## Does the "no unfilled shells" theorem survive if exchange is scaled down?

Bach, Lieb, Loss and Solovej proved that the unrestricted Hartree–Fock minimiser has a strictly positive gap between its occupied and empty levels. I want to use this for Ti³⁺, with one d electron in the threefold degenerate $t_{2g}$ level of an octahedral field, to justify filling orbitals from the bottom (Aufbau) in an SCF loop. However, my energy functional multiplies the exchange term by a factor $\lambda$ between 0 and 1. Where does the proof need $\lambda=1$? What is the correction for $\lambda<1$, and can it close the gap?

---

## Answer

The proof needs $\lambda=1$ to cancel the Coulomb energy of each orbital with itself. Without that cancellation, the lower bound on the gap loses a term proportional to $1-\lambda$. For the $xy$ minimiser of the real-orbital $d^1$ model below, the bound is attained: its gap is 13.0 eV at $\lambda=1$ and changes sign at $\lambda$ = 0.0937.

### Conventions

Take $N$ electrons in a finite basis, and determinants of real orthonormal spin orbitals, each with spin up or down. "Minimiser" means the global minimum over these determinants at fixed $N$, with any division between the spins. Write $x=(\mathbf r,\sigma)$ and $v=e^2/(4\pi\varepsilon_0|\mathbf r-\mathbf r'|)$, let integrals include spin sums, and define

$$J_{pq}=\iint \phi_p(x)^2\,v\,\phi_q(x')^2\,dx\,dx',$$

$$K_{pq}=\iint \phi_p(x)\phi_q(x)\,v\,\phi_p(x')\phi_q(x')\,dx\,dx'.$$

Then $K_{pp}=J_{pp}$, and $K_{pq}=0$ for opposite spins. With a one-electron operator $h$ and occupations $n_p$, which are 0 or 1 in a determinant, your functional is

$$E=\sum_p n_p h_{pp}+\frac12\sum_{p,q}n_pn_q\,(J_{pq}-\lambda K_{pq}). \tag{1}$$

The double sum includes $p=q$. At the minimiser the Fock operator $h+\hat J-\lambda\hat K$ does not couple occupied to empty orbitals, so both sets can be chosen as its eigenfunctions, with eigenvalues

$$\epsilon_p=h_{pp}+\sum_q n_q(J_{pq}-\lambda K_{pq})=\frac{\partial E}{\partial n_p}. \tag{2}$$

### Where the assumption enters

Freeze the orbitals and move an occupation $t$ from an occupied orbital $i$ to an empty orbital $a$. Since (1) is quadratic in the occupations, its Taylor series ends at second order:

$$\delta E(t)=t\,(\epsilon_a-\epsilon_i)-t^2\,b_{ia}, \tag{3}$$

$$b_{ia}=J_{ia}-\lambda K_{ia}-\frac{1-\lambda}{2}\,(J_{ii}+J_{aa}).$$

The last term comes from the entries $p=q=i$ and $p=q=a$. At $t=1$ we have another admissible determinant, which cannot lie below the minimiser. Hence, for every occupied $i$ and empty $a$,

$$\epsilon_a-\epsilon_i\ \ge\ b_{ia}. \tag{4}$$

So far $\lambda$ is arbitrary. Setting $\lambda=1$ removes the self-energies $J_{ii}$ and $J_{aa}$ and reduces $b_{ia}$ to

$$G_{ia}\equiv J_{ia}-K_{ia}=\frac12\iint\big[\phi_i(x)\phi_a(x')-\phi_a(x)\phi_i(x')\big]^2\,v\,dx\,dx'.$$

This is strictly positive, because $v>0$ and the antisymmetrised product of two orthonormal orbitals is not zero. Every empty level therefore lies strictly above every occupied one, and no degenerate Fock level is partly filled. That is the theorem.

### The correction

For $\lambda<1$, rearrange $b_{ia}$ as

$$b_{ia}=G_{ia}-(1-\lambda)\,(G_{ia}+D_{ia}), \tag{5}$$

where, with orbital densities $\rho_p=\phi_p^2$,

$$D_{ia}=\frac{J_{ii}+J_{aa}}{2}-J_{ia}=\frac12\iint(\rho_a-\rho_i)(x)\,v\,(\rho_a-\rho_i)(x')\,dx\,dx'.$$

$D_{ia}$ is the electrostatic energy of the charge rearrangement. It is non-negative because the Coulomb kernel has a positive Fourier transform.

Scaling the exchange thus shrinks the protective term to $\lambda G_{ia}$ and subtracts $(1-\lambda)D_{ia}$ as well. The bound is positive when

$$\lambda>\frac{D_{ia}}{G_{ia}+D_{ia}},$$

with the integrals evaluated in the orbitals of the minimiser at that $\lambda$. To find out whether the gap itself follows the bound, we need to solve a case.

### The $d^1$ ion

Model Ti³⁺ as one electron in five d orbitals at fixed geometry, without spin–orbit coupling. The core and ligands are absorbed into a $\lambda$-independent $h$, equal to 0 on $t_{2g}$ and $\Delta$ on $e_g$. The normalised radial function is $R\propto r^2e^{-\zeta r}$. I assume $\Delta$ = 2 eV and $\zeta$ = 2 inverse bohr, so all the numbers belong to this model.

The Slater integrals and Racah parameters are

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\iint R(r)^2R(r')^2\,\frac{r_<^k}{r_>^{k+1}}\,r^2r'^2\,dr\,dr',$$

$$A=F^0-\frac{F^4}{9},\qquad B=\frac{F^2}{49}-\frac{5F^4}{441},\qquad C=\frac{5F^4}{63},$$

where $r_<$ and $r_>$ are the smaller and larger radius. They come to $A$ = 13.5 eV, $B$ = 0.0965 eV and $C$ = 0.384 eV. For equal spins, the multipole expansion of $v$ gives

$$U\equiv J_{xy,xy}=A+4B+3C,\qquad K\equiv K_{xy,yz}=K_{xy,zx}=3B+C,$$

$$K_{xy,z^2}=4B+C,\qquad K_{xy,x^2-y^2}=C.$$

**The minimiser.** Every real normalised d orbital has the same self-energy $U$. Its angular part is $\hat{\mathbf r}^{T}Q\,\hat{\mathbf r}$ with $Q$ real, symmetric and traceless, and $J_{pp}$ is a rotational invariant of degree four in $Q$. Polynomial invariants of such a matrix are generated by $\operatorname{tr}Q^2$ and $\operatorname{tr}Q^3$. So $J_{pp}\propto(\operatorname{tr}Q^2)^2$, which normalisation fixes.

For one electron in orbital $p$, (1) now reads $E=h_{pp}+\tfrac12(1-\lambda)U$. Any real $t_{2g}$ orbital is therefore a minimiser at every $\lambda$. Choose $i=xy\uparrow$; the levels, gap and threshold below refer to this minimiser.

**Its levels.** Apply the invariance to $\phi_p\cos\theta+\phi_q\sin\theta$, for two orthogonal d orbitals of equal spin. Its self-energy must equal $U(\cos^2\theta+\sin^2\theta)^2$, and comparing the coefficients of $\cos^2\theta\sin^2\theta$ gives

$$J_{pq}=U-2K_{pq}.$$

The Fock operator of $xy\uparrow$ has tetragonal symmetry, which makes it diagonal in the five standard d orbitals. From (2),

$$\epsilon_i=(1-\lambda)U,\qquad \epsilon_{a\uparrow}=h_{aa}+U-(2+\lambda)K_{xy,a}\quad(a\ne xy).$$

The spin-down partner of each empty level lies higher by $\lambda K_{xy,a}$, and $xy\downarrow$ lies at $U$. Measured from $yz\uparrow$, the $z^2\uparrow$ level is at $\Delta-(2+\lambda)B$ and the $x^2-y^2\uparrow$ level at $\Delta+3(2+\lambda)B$. Our parameters satisfy $\Delta>3B$, so $yz\uparrow$ and $zx\uparrow$ are the lowest empty levels. The signed gap is

$$g(\lambda)=\epsilon_{yz\uparrow}-\epsilon_i=(A-5B)-(1-\lambda)(A+B+2C). \tag{6}$$

For this pair $G=J_{xy,yz}-K=A-5B$ and $D=U-J_{xy,yz}=6B+2C$, so (6) coincides with (5). The bound is attained because moving the electron from $xy$ to $yz$ costs no energy. Since the orbitals do not change with $\lambda$, the first correction is the whole correction here.

### How large it is

The $xy$ minimiser has $G$ = 13.0 eV and $D$ = 1.35 eV, which gives:

| $\lambda$ | Correction $-(1-\lambda)(G+D)$ (eV) | Gap $g$ (eV) |
|---|---|---|
| 1 | 0 | 13.0 |
| 1/2 | −7.19 | 5.84 |
| 1/4 | −10.8 | 2.25 |
| 0 | −14.4 | −1.35 |

At $\lambda=1/4$ the correction removes 83% of the Hartree–Fock gap. The gap closes at

$$\lambda_c=\frac{6B+2C}{A+B+2C},$$

which is 0.0937. Every $F^k$ is proportional to $\zeta$, so this threshold is independent of both assumed parameters as long as $\Delta>3B$.

The gap $g$ of the $xy$ minimiser falls linearly as the exchange is scaled down and crosses zero at $\lambda_c$, while the protective term $\lambda G$ alone stays positive for every $\lambda>0$. Both lines are drawn for $\zeta$ = 2 inverse bohr, where $G$ = 13.0 eV and $D$ = 1.35 eV. Most of the loss comes from the shrinking of $\lambda G$, but it is the distance between the lines, $(1-\lambda)D$, that makes the gap negative.

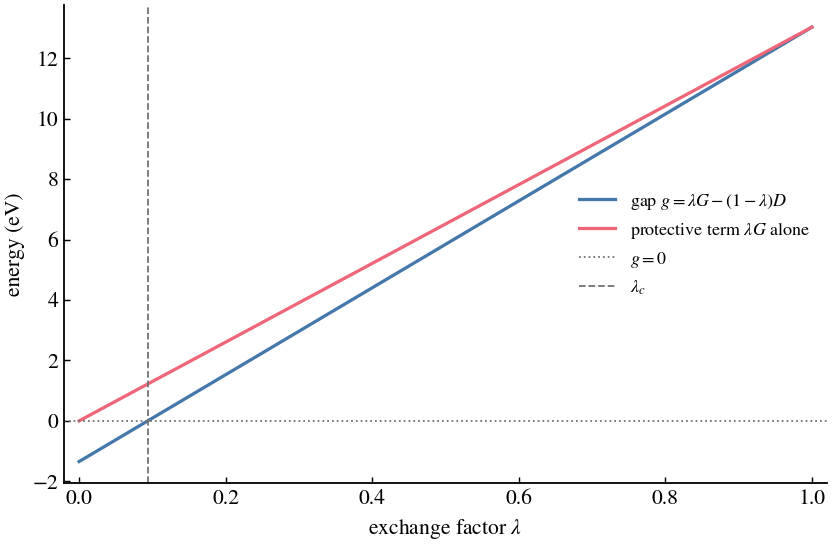

### What this means for your SCF loop

Because $b_{ia}=g$ for the pair $xy$, $yz$, equation (3) becomes

$$\delta E(t)=g\,t(1-t).$$

For $\lambda>\lambda_c$ the $xy$ minimiser obeys Aufbau, and sharing the electron between the two orbitals raises the energy. For $\lambda<\lambda_c$ it is still a minimiser among real determinants, but it has empty levels below its occupied one. An SCF step that fills the lowest level then moves away from it, and equal sharing of the electron lowers the energy by $|g|/4$.

The restriction to real orbitals is a premise of this threshold. The complex orbital $(\phi_{yz}+\mathrm i\,\phi_{zx})/\sqrt2$ has density $(\rho_{yz}+\rho_{zx})/2$ and hence self-energy $U-K$. Its energy lies $(1-\lambda)K/2$ below that of $xy$, or 0.253 eV at $\lambda=1/4$. Thus $xy$ remains a minimiser against this complex competitor at $\lambda=1$, while for $\lambda<1$ it is a minimiser of the real class and $\lambda_c$ is its Aufbau threshold.